# Which mode starts to lase in a dimerised nanobeam with alternating gain and loss?

## Question

I am modelling a GaAs nanobeam whose hole pattern defines a row of identical optical cavities with InAs dots inside. The holes are dimerised. Two cavities, A and B, form a cell; they couple at the rate $t_1$ within a cell and at the rate $t_2$ between neighbouring cells. The row starts with A and also ends with A, with 21 cavities in all.

The dots in the A cavities are pumped and give a net amplitude gain rate $g$. The dots in the B cavities are not pumped and give a net amplitude loss at the same rate $g$. My assumed model values are $t_1=$ 4 × 10¹¹ s$^{-1}$, $t_2=$ 10¹² s$^{-1}$ and $g=$ 2 × 10¹¹ s$^{-1}$.

For $t_1<t_2$ I expect a mode bound to the left end. How do I derive its shape and its growth rate, and how do I show that the bulk modes do not grow along with it? Does the answer need a finite beam, or does it also hold for a very long one?

## Answer

For $t_1<t_2$ the edge mode lives on the A cavities with amplitudes $(-t_1/t_2)^n$, where $n=0,1,2,\dots$ counts cells from the left end. Its amplitude grows at the rate $g$. The bulk modes obey

$$E^2=|t_1+t_2e^{ik}|^2-g^2 ,$$

and for $g<t_2-t_1$ they neither grow nor decay. This holds for your finite beam and for a semi-infinite one. The first derivation below treats the finite beam by matrix algebra. The second treats the semi-infinite beam by following a light pulse in time.

### Model and conventions

Let $a_n$ and $b_n$ be the field amplitudes in the A and B cavities of cell $n$, normalised so that $|a_n|^2$ and $|b_n|^2$ are photon numbers. All cavities share one resonance frequency $\omega_0$, and the factor $e^{-i\omega_0t}$ is taken out. The couplings $t_1,t_2$ are real and positive, and $g>0$. Then

$$i\dot a_n=ig\,a_n+t_1b_n+t_2b_{n-1},\qquad i\dot b_n=-ig\,b_n+t_1a_n+t_2a_{n+1}, \tag{1}$$

with $b_{-1}=0$ at the left end. A mode varies as $e^{-iEt}$, so $E$ is an angular frequency measured from $\omega_0$. The amplitude grows at the rate $\operatorname{Im}E$, and the photon number at twice that rate.

### Derivation 1: matrix algebra for the finite beam

Take $N$ complete cells plus one final A cavity. The amplitudes are $a_0,\dots,a_N$ and $b_0,\dots,b_{N-1}$, with $b_N=0$ in (1). Collect them in vectors $a$ and $b$, and define the $N\times(N+1)$ matrix $Q$ by

$$(Qa)_n=t_1a_n+t_2a_{n+1}.$$

Its transpose gives $(Q^Tb)_n=t_1b_n+t_2b_{n-1}$. For a mode, (1) becomes

$$(E-ig)\,a=Q^Tb,\qquad (E+ig)\,b=Qa. \tag{2}$$

**Modes with $b=0$.** The first equation in (2) requires $E=ig$, because $a$ cannot vanish as well. The second requires $Qa=0$, that is $a_{n+1}=-(t_1/t_2)\,a_n$. Hence there is one such mode,

$$a_n=\left(-\frac{t_1}{t_2}\right)^{n},\qquad b_n=0,\qquad E=ig. \tag{3}$$

For $t_1<t_2$ it is largest at the left end. Its magnitude is $e^{-n/\xi}$ with

$$\xi=\frac{1}{\ln(t_2/t_1)}$$

in units of cells. The photon number falls over half this length.

**Modes with $b\neq0$.** Multiply the first equation in (2) by $Q$ and insert the second:

$$(E^2+g^2)\,b=QQ^Tb. \tag{4}$$

Written out, the right-hand side is

$$(QQ^Tb)_n=(t_1^2+t_2^2)\,b_n+t_1t_2\,(b_{n-1}+b_{n+1}),\qquad b_{-1}=b_N=0.$$

The vectors $b_n=\sin[k(n+1)]$ satisfy the left boundary condition, and they satisfy the right one if

$$k=\frac{j\pi}{N+1},\qquad j=1,\dots,N.$$

Since $b_{n-1}+b_{n+1}=2\cos k\;b_n$, the eigenvalues of $QQ^T$ are

$$\lambda_k=t_1^2+t_2^2+2t_1t_2\cos k=|t_1+t_2e^{ik}|^2.$$

Equation (4) then gives

$$E=\pm\sqrt{|t_1+t_2e^{ik}|^2-g^2}. \tag{5}$$

Each such $E$ belongs to a mode. Because $\lambda_k>(t_2-t_1)^2>0$, we have $E\neq ig$, so $a=Q^Tb/(E-ig)$ is defined, and it satisfies the second equation in (2) by virtue of (4).

**Growth.** Let $g<t_2-t_1$. Then $\lambda_k>g^2$ for every $k$, and all the frequencies in (5) are real. The $N$ values of $k$ give $2N$ distinct real frequencies. Together with $E=ig$ these are $2N+1$ distinct eigenvalues for $2N+1$ cavities, so the modes form a complete basis. One of them grows, and the others keep constant magnitude.

The photon balance relates the growth of a mode to its photon numbers on A and B. From (1),

$$\frac{d}{dt}\sum_n\left(|a_n|^2+|b_n|^2\right)=2g\left(\sum_n|a_n|^2-\sum_n|b_n|^2\right).$$

For a mode with real $E$ the left-hand side is zero, so the mode has equal photon numbers on A and B, and gain cancels loss. The edge mode has no light on B and receives the full gain.

**Start from an arbitrary field.** Define $c=\sum_n(-t_1/t_2)^na_n$. The coupling terms drop out of $\dot c$ because the vector in (3) is annihilated by $Q$. What remains is $\dot c=g\,c$. Any initial field with $c\neq0$ therefore contains the edge mode, which outgrows the bounded remainder.

### Derivation 2: response of a semi-infinite beam

Now let the row extend without end to the right, with $t_1<t_2$. Put unit amplitude into the first A cavity at $t=0$ and leave the others empty. By the photon balance the total photon number grows no faster than $e^{2gt}$, so the transform

$$\int_0^\infty a_n(t)\,e^{iEt}\,dt=iA_n(E)$$

exists for $\operatorname{Im}E>g$, and likewise for $b_n$ with $iB_n$. With $u=E-ig$ and $v=E+ig$, (1) becomes

$$uA_n=\delta_{n0}+t_1B_n+t_2B_{n-1},\qquad vB_n=t_1A_n+t_2A_{n+1}. \tag{6}$$

**Self-similarity.** Let $S=A_0$ be the response of the first cavity to a unit source. The row from cell $n+1$ onward is a copy of the whole row, driven by $t_2B_n$ in place of the unit source. Hence $A_{n+1}=t_2S\,B_n$. The second equation in (6) then gives

$$B_n=\frac{t_1A_n}{v-t_2^2S},$$

and the first, at $n=0$, gives

$$uS=1+\frac{t_1^2S}{v-t_2^2S}.$$

Clearing the denominator, with $w=uv=E^2+g^2$,

$$u\,t_2^2S^2-(w+t_2^2-t_1^2)\,S+v=0. \tag{7}$$

The root that behaves as $1/E$ at large $|E|$ is

$$S=\frac{w+t_2^2-t_1^2-R}{2t_2^2\,u},\qquad R^2=\left[w-(t_2-t_1)^2\right]\left[w-(t_2+t_1)^2\right]. \tag{8}$$

Here $R(w)$ is the branch with $R/w\to1$ at large $|w|$. It is analytic except on the real interval from $(t_2-t_1)^2$ to $(t_2+t_1)^2$. For real $w$ below that interval $R$ is negative.

**Spatial profile.** The ratio $\rho=A_{n+1}/A_n$ is the same for every cell, so

$$A_n=S\rho^n,\qquad B_n=\frac{\rho^{n+1}}{t_2}. \tag{9}$$

Eliminating $B_n$ from (6) for $n\ge1$ gives

$$\rho+\frac1\rho=\frac{w-t_1^2-t_2^2}{t_1t_2}. \tag{10}$$

The root that vanishes at large $|E|$ is $\rho=(w-t_1^2-t_2^2-R)/(2t_1t_2)$.

**The pole.** At $E=ig$ we have $u=0$ and $w=0$, and the branch rule gives $R=-(t_2^2-t_1^2)$. The numerator of $S$ is then $2(t_2^2-t_1^2)$, so $S$ has a simple pole with residue $1-(t_1/t_2)^2$. At the same point $\rho=-t_1/t_2$. The inverse transform

$$a_n(t)=\frac{1}{2\pi}\int iA_n(E)\,e^{-iEt}\,dE$$

runs along a line above the pole. Closing it downward for $t>0$ gives the pole contribution

$$a_n^{\rm edge}(t)=\left(1-\frac{t_1^2}{t_2^2}\right)\left(-\frac{t_1}{t_2}\right)^{n}e^{gt}. \tag{11}$$

By (9), $B_n$ contains no factor $S$ and has no pole, so the growing field lies on the A cavities. At $E=-ig$, where $w$ also vanishes, $u=-2ig$ and $S$ is finite.

**The cuts.** The remaining singularities come from $R$, with $w$ on the interval named below (8). There the right-hand side of (10) lies between $-2$ and $2$, so $\rho=e^{\pm ik}$ with real $k$, and (10) becomes

$$E^2+g^2=w=|t_1+t_2e^{ik}|^2.$$

This is the bulk band. For $g<t_2-t_1$ it gives $E^2>0$, so the cuts are two finite segments of the real axis. On them $|e^{-iEt}|=1$, $|\rho|=1$, and $S$ is finite because $u\neq0$. Their contribution therefore stays below a bound that does not depend on time, while (11) grows as $e^{gt}$.

### Your numbers

| Quantity of the model | Value |
|---|---|
| amplitude ratio $t_1/t_2$ between successive A cavities | 0.400 |
| amplitude decay length $\xi$ | 1.09 cells |
| share of the edge mode's photons in the first cavity | 84.0 % |
| time for the edge amplitude to grow by the factor $e$ | 5.00 × 10⁻¹² s |
| limit $t_2-t_1$ for $g$ | 6.00 × 10¹¹ s$^{-1}$ |
| smallest bulk $\lvert E\rvert$ in the finite beam | 5.94 × 10¹¹ s$^{-1}$ |

The assumed $g$ lies below the limit, so the edge mode is the one mode of your beam that grows.

An additional amplitude loss rate $\kappa$, equal in all cavities, replaces $E$ by $E-i\kappa$ in every mode. The edge mode then grows at $g-\kappa$ and the bulk modes decay at $\kappa$. Lasing therefore starts from the edge mode alone when

$$\kappa<g<t_2-t_1 .$$

With an assumed $\kappa=$ 5 × 10¹⁰ s$^{-1}$ the net edge growth rate is 1.50 × 10¹¹ s$^{-1}$.

### What each derivation assumes

Both use (1). This means equal cavity frequencies, real constant couplings between nearest neighbours, and gain and loss rates of equal size that do not depend on intensity. The growth law thus describes the start of lasing, while the rates are still constant.

**Derivation 1** assumes a finite row with an A cavity at each end. The mode (3) then exists for any ratio $t_1/t_2$, and the condition $t_1<t_2$ places it at the left end. No limit of a long beam is taken, and the initial field is arbitrary.

**Derivation 2** assumes a row that starts with A and has no right end, and light that starts in the first cavity. Self-similarity replaces the right boundary condition. Here $t_1<t_2$ decides whether the edge mode exists. For $t_1>t_2$ the branch rule gives $R=-(t_1^2-t_2^2)$ at $w=0$, the numerator in (8) vanishes at $E=ig$, and the pole is gone.

The condition $g<t_2-t_1$ enters both derivations at the same place, the bottom of $|t_1+t_2e^{ik}|$ at $k=\pi$. If $g$ exceeds $t_2-t_1$ in the semi-infinite row, bulk modes near $k=\pi$ acquire growth rates up to $\sqrt{g^2-(t_2-t_1)^2}$. These are smaller than $g$, but the edge mode no longer grows alone.

The plot below shows the growth rate of the edge mode and the largest growth rate in the bulk band of the semi-infinite row against $g$, with $t_1=$ 4 × 10¹¹ s$^{-1}$ and $t_2=$ 10¹² s$^{-1}$ held fixed and no additional loss. Up to $g=t_2-t_1$ the bulk curve stays at zero while the edge mode already grows. Beyond this limit the bulk curve rises steeply but remains below the edge line.

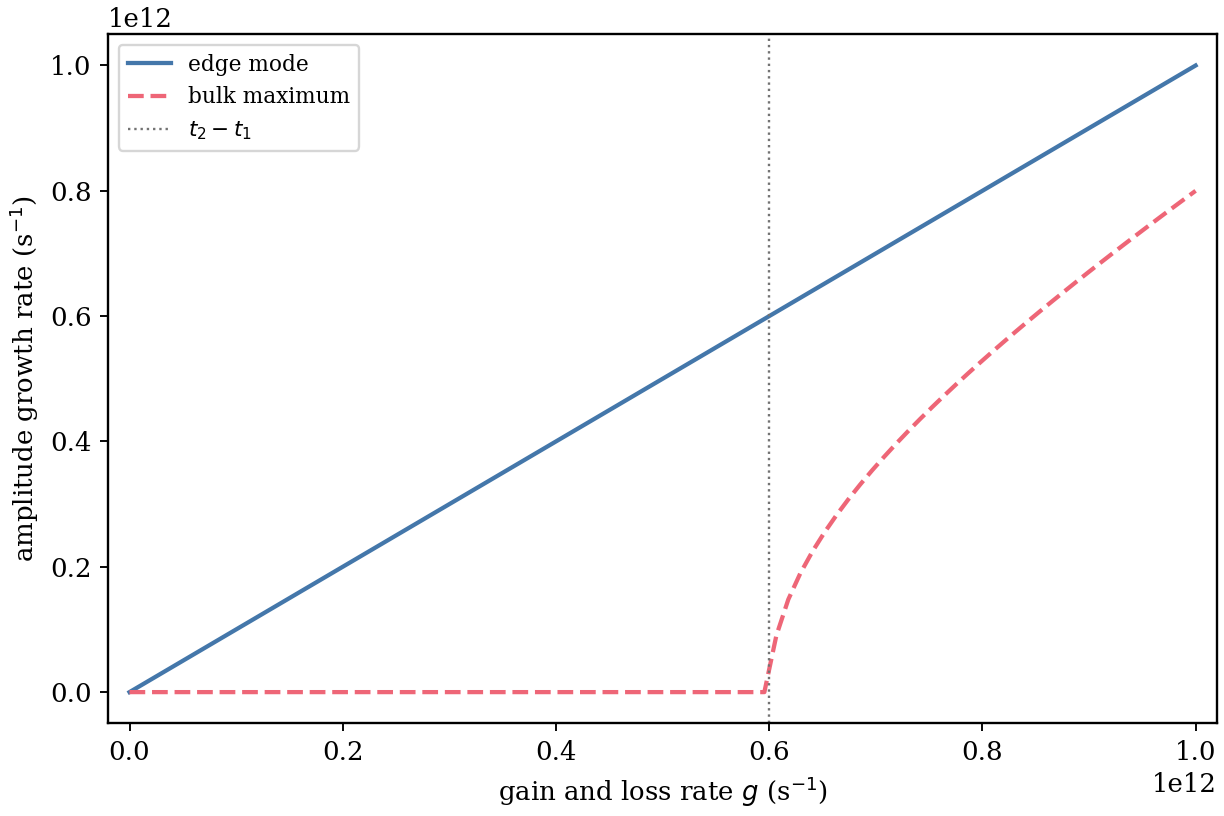

